Dear colleague,

The energy of a single determinant is a sum of terms that scale differently with the size of the orbitals, and its limits follow from that. I work them out here for a model of the atomic nitrogen in your plasma, varying three things in turn: the charge that binds the electrons, the range of their repulsion, and a splitting of their orbitals.

1. Units and the energy of a determinant

Take N nonrelativistic electrons around a fixed point charge Ze, without spin–orbit coupling. From ħ, the electron mass m and e²/(4πε₀) one can form one length, a₀ = 4πε₀ħ²/(me²) = 0.529 Å, one energy, the hartree ħ²/(ma₀²) = 27.21 eV, and no pure number. All formulas below use these units, in which

H = Σᵢ h(i) + ½ Σ(i≠j) 1/rᵢⱼ,   h = −∇²/2 − Z/r.

Measuring lengths in units of 1/Z turns H into Z² times a Hamiltonian with unit central charge and repulsion 1/(Z rᵢⱼ). At given N the single coupling parameter is therefore 1/Z.

Let Φ be the normalised determinant of N orthonormal spin orbitals φᵢ, and define

⟨ij|kl⟩ = ∫∫ φᵢ*(1) φⱼ*(2) (1/r₁₂) φₖ(1) φₗ(2) d1 d2,

with spin sums included. Expand both determinants in ⟨Φ|H|Φ⟩. Orthogonality removes each term in which an electron untouched by the operator occupies different orbitals on the two sides. For h this leaves the identity permutation. For the repulsion it leaves the identity and the interchange of the two electrons, which carries a minus sign. Hence

E = Σᵢ hᵢᵢ + ½ Σᵢⱼ (⟨ij|ij⟩ − ⟨ij|ji⟩).   (1)

The terms with i = j cancel, so no electron repels itself. If each orbital has spin up or down along one axis, the spin sum makes the exchange term ⟨ij|ji⟩ vanish for opposite spins.

Write Jᵢⱼ and Kᵢⱼ for the direct and exchange integrals of spatial orbitals. In a closed shell each pair of spatial indices comes with four spin combinations, two of them parallel, so that

E = 2 Σᵢ hᵢᵢ + Σᵢⱼ (2·Jᵢⱼ − Kᵢⱼ),   (2)

with sums over the occupied spatial orbitals.

Shrinking all orbitals by a factor ζ multiplies the kinetic energy by ζ² and each Coulomb term by ζ. I use hydrogenic orbitals belonging to an adjustable charge ζ. For principal quantum number n their kinetic energy is ζ²/(2n²) and ⟨1/r⟩ = ζ/n², so hᵢᵢ = (ζ²/2 − Zζ)/n². For 1s², with orbital proportional to exp(−ζr), the repulsion integral is 5ζ/8 and (2) gives

E = ζ² − 2Zζ + 5ζ/8.

The minimum is −(Z − 5/16)², at ζ = Z − 5/16. It lies below the one-electron energy −Z²/2 when Z exceeds (5/16)(2 + √2) = 1.07. This trial function thus binds the second electron of Li⁺ and fails to bind that of H⁻.

2. The half-filled 2p shell

For nitrogen I replace the nucleus and the 1s²2s² electrons by a point charge Z and confine the other three electrons to the 2p shell. Complete screening by the four inner electrons would give Z = 3, and no screening Z = 7. I take an assumed value Z = 3.5; the numbers below belong to this model.

Use the real orbitals x, y, z, with a common normalised radial probability density ρ(r). In the Legendre expansion of 1/r₁₂ the orders k = 0 and 2 survive, since a product of two p orbitals contains no others. Their radial weights are the Slater integrals

Fk = ∫∫ ρ(r₁) ρ(r₂) r₋ᵏ/r₊ᵏ⁺¹ dr₁ dr₂,

where r₋ and r₊ are the smaller and larger radius; no numerical denominator is absorbed into F2. The spherical average of four components a, b, c, d of a unit vector is (δab δcd + δac δbd + δad δbc)/15. Applying it to each electron gives

⟨ab|cd⟩ = J δac δbd + K (δab δcd + δad δbc),
J = F0 − 2F2/25,   K = 3F2/25.   (3)

Two different orbitals have direct integral J and exchange integral K, and two electrons in one orbital repel with J + 2·K. The high-spin determinant |x↑ y↑ z↑| contains three parallel pairs, so its repulsion energy is

W = 3(J − K) = 3F0 − 3F2/5.   (4)

Because r₋ ≤ r₊, any radial density has 0 < F2 < F0. By (4), W then obeys the bounds 12F0/5 < W < 3F0.

The hydrogenic 2p density is ρ = ζ⁵r⁴ exp(−ζr)/24, with mean radius 5/ζ. Integration gives

F0 = 93ζ/512,   F2 = 45ζ/512,

so F2/F0 = 15/31 at every size.

3. Large and small charge

Put s = 21/64. Each parallel pair then costs J − K = sζ/2, and for N = 1, 2 or 3 parallel 2p electrons (1) becomes

E(N, ζ) = N(ζ²/8 − Zζ/4) + N(N − 1)sζ/4.

Its minimum is −Nζ²/8, at ζ = Z − (N − 1)s, provided this ζ is positive. Each companion electron screens a charge s. For three electrons,

ζ = Z − 2s,
E = −(3/8)(Z − 2s)² = −3Z²/8 + 3sZ/2 − 3s²/2.   (5)

At large Z the first term, that of independent electrons, dominates. The second is the repulsion in unscreened orbitals, with ζ = Z, and the third is the gain from letting them expand. Relative to the first, their magnitudes are 4s/Z and 4s²/Z², or 0.375 and 0.035 at the assumed charge. The exchange energy 3·K grows linearly with ζ, so its share 3·K/|E| = 27/(320ζ) falls as 1/Z at large Z.

At the small end, as Z approaches 2s = 0.656 from above, E vanishes quadratically and the radius diverges as 5/(Z − 2s). Below that charge there is no minimum at positive ζ.

A threshold is met before this point. The energy needed to remove one electron, with ζ optimised separately for 2p³ and for high-spin 2p², is

I = (3/8)(Z − 2s)² − (1/4)(Z − s)² = Z²/8 − sZ + 5s²/4.

Its zero in the range Z > 2s is Zc = (4 + √6)s = 2.12, and about this zero

I = (√6 s/4)(Z − Zc) + (Z − Zc)²/8.

Between 2s and Zc the determinant still has an optimal size, but lies above 2p² plus a free electron at rest. At large Z the relative correction to I = Z²/8 is −8s/Z, twice that of the total energy. At the assumed charge the leading term alone overestimates I by a factor of 2.96. Freezing ζ during the removal would raise I by (1/4)s² hartree, or 0.732 eV, whatever the charge.

Here are the results for complete screening, the assumed charge and no screening, in that order:

Z:  3,  3.5,  7
ζ:  2.34,  2.84,  6.34
Mean radius (Å):  1.13,  0.930,  0.417
F0 (eV):  11.6,  14.1,  31.4
F2 (eV):  5.61,  6.80,  15.2
E (eV):  −56.1,  −82.5,  −411
I (eV):  7.49,  14.1,  108

At the assumed charge the direct sum in (1), including i = j, is 9F0/2 = 63.3 eV. The exchange sum removes the self-repulsion 3(J + 2·K)/2 = 22.7 eV and the exchange between different orbitals, 3·K = 2.45 eV, leaving W = 38.1 eV. Most of the exchange sum thus serves to cancel self-repulsion.

4. Long and short range of the repulsion

Now hold the orbitals and h fixed and replace 1/r₁₂ by exp(−μr₁₂)/r₁₂. The new length 1/μ brings one new pure number, u = μ/ζ. Equations (3) and (4) still hold, since their angular algebra applies to any interaction that depends on r₁₂ alone.

The Fourier transform of the interaction is 4π/(q² + μ²). Expanding the plane waves in spherical Bessel functions jₖ and putting t = q/ζ gives

Fk = (2k + 1)(2ζ/π) ∫₀^∞ fₖ(t)² t²/(t² + u²) dt,

where fₖ = ∫ ρ(r) jₖ(qr) dr. For our density,

f₀ = (1 − t²)/(1 + t²)⁴,   f₂ = 2t²/(1 + t²)⁴.

The integrands are rational, and residues give

W = (3ζ/128)(21 + 19u + 7u² + u³)/(1 + u)⁷,
F2 = (5ζ/512)(9 + 72u + 219u² + 240u³ + 135u⁴ + 40u⁵ + 5u⁶)/(1 + u)⁸,   (6)

with F0 = W/3 + F2/5. For long range, u ≪ 1, these expand to

W = 63ζ/128 − 3μ + …,
F2 = (45ζ/512)(1 − 11u²/3 + …).

The difference in order follows from exp(−μr₁₂)/r₁₂ = 1/r₁₂ − μ + …. The constant lowers each of the three pairs by μ but has no k = 2 component, so it leaves F2 and K unchanged.

For short range, u ≫ 1, (6) gives

W = [3ζ/(128u⁴)](1 − 2/u² + …),
F2 = [25ζ/(512u²)](1 − 1/u² + …),
F2/F0 = 5 − 4/u² + ….

The bound F2 < F0 was a property of the Coulomb kernel and is lost here. The interaction tends to 4π/μ² times a delta function of the separation, whose direct and exchange integrals are equal. For parallel spins they cancel in (1), which is why W has no term in u⁻². The exchange integral K keeps that term.

The crossovers follow by solving (6) numerically, with lengths quoted for the assumed charge. W falls to half its Coulomb value at u = 0.121, a range 1/μ of 1.53 Å. F2 is halved at u = 0.638, a range of 0.291 Å. These lie on either side of the mean radius, 0.930 Å, so a range equal to that radius removes more than half of W and less than half of F2. At u = 0.925 the exchange energy 3·K equals the whole remaining repulsion W.

How differently do the repulsion and the exchange energy respond as the range shrinks? The plot shows W and 3·K = 9F2/25 from (6) against u on logarithmic axes, with the orbitals fixed at ζ = 2.84. W starts far above 3·K but begins to fall earlier, crosses it at u = 0.925 and then tends to a u⁻⁴ law, while 3·K falls only as u⁻².

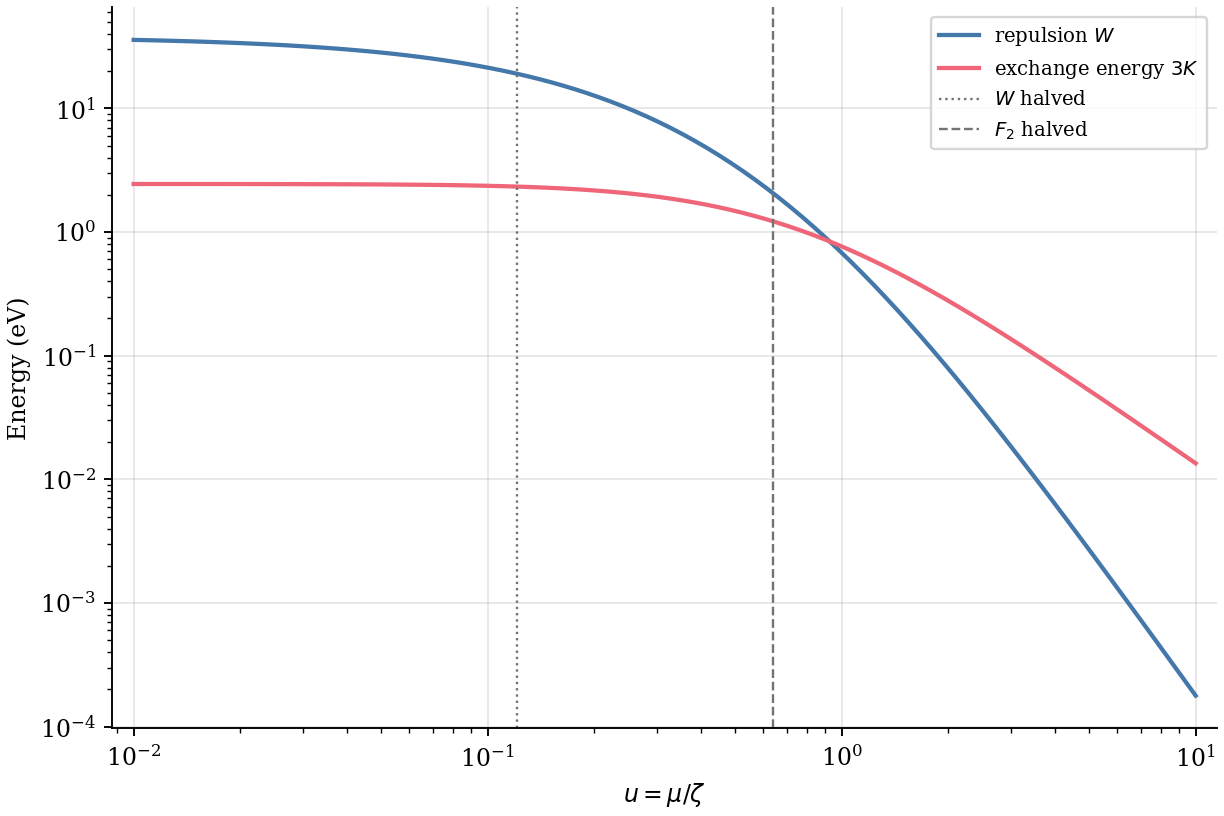

5. Small and large orbital splitting

Return to the Coulomb repulsion and, at fixed ζ, lower the z orbital by an energy Δ relative to x and y, as a model of axial surroundings. The high-spin determinant is the single 2p³ state with spin projection 3/2. It is therefore an eigenstate within this configuration, a spin quartet, and it shifts by −Δ. I measure the other energies from it.

The nine determinants with spin projection 1/2 fall into blocks that the reflections of x, y and z keep apart. Three have each orbital singly occupied. Each of these has lost two parallel pairs and lies at 2·K by (1). Exchange couples them with matrix elements −K, giving eigenvalues 0, 3·K and 3·K. The zero belongs to the quartet; the other eight states of the nine are doublets.

The remaining six have a doubly occupied orbital. Their repulsion is (J + 2·K) + 2·J − K = 3·J + K, which is 4·K above W. They are coupled in pairs by the integral ⟨aa|bb⟩ = K of (3). The pair x²z, y²z is unaffected by Δ on our scale and gives 3·K and 5·K. The pair z²x, y²x has diagonal energies 4·K − Δ and 4·K + Δ, as does the pair z²y, x²y. The lowest doublet therefore lies at

G = 4·K − √(K² + Δ²).   (7)

For |Δ| ≪ K,

G = 3·K − Δ²/(2·K) + ….

The two determinants are then mixed almost equally, and at Δ = 0 the energy of either one exceeds the level by K. For |Δ| ≫ K,

G = 4·K − |Δ| − K²/(2|Δ|) + …,

and the single-determinant value 4·K − |Δ| becomes correct up to a term that falls as 1/|Δ|. The weight of the upper determinant in the state is ½[1 − |Δ|/√(K² + Δ²)], which tends to K²/(4Δ²). The crossover between the two regimes is at |Δ| ≈ K, which is 0.816 eV in the model.

The high-spin state ceases to be the lowest when G = 0, at |Δ| = (√15)·K = 3.16 eV. Comparing single determinants would put this point at 4·K = 3.26 eV, too high by 3.3 %; the upper determinant has a weight of 1.6 % there. Being proportional to F2, the critical splitting grows linearly with Z − 2s for Coulomb repulsion and falls as 1/μ² for short range at fixed orbitals.

At Δ = 0 the doublets collect into five orbital states at 3·K, the ²D term, and three at 5·K, the ²P term, above the high-spin ⁴S term. The model places them at 2.45 eV and 4.08 eV. Within one 2p³ configuration with a common radial function, their ratio is 5/3 whatever the charge, the radial shape or the range of the repulsion, and F0 drops out of both. The ratio of your two measured intervals therefore tests that premise, and where it holds, F2 is 25/9 times the lower interval.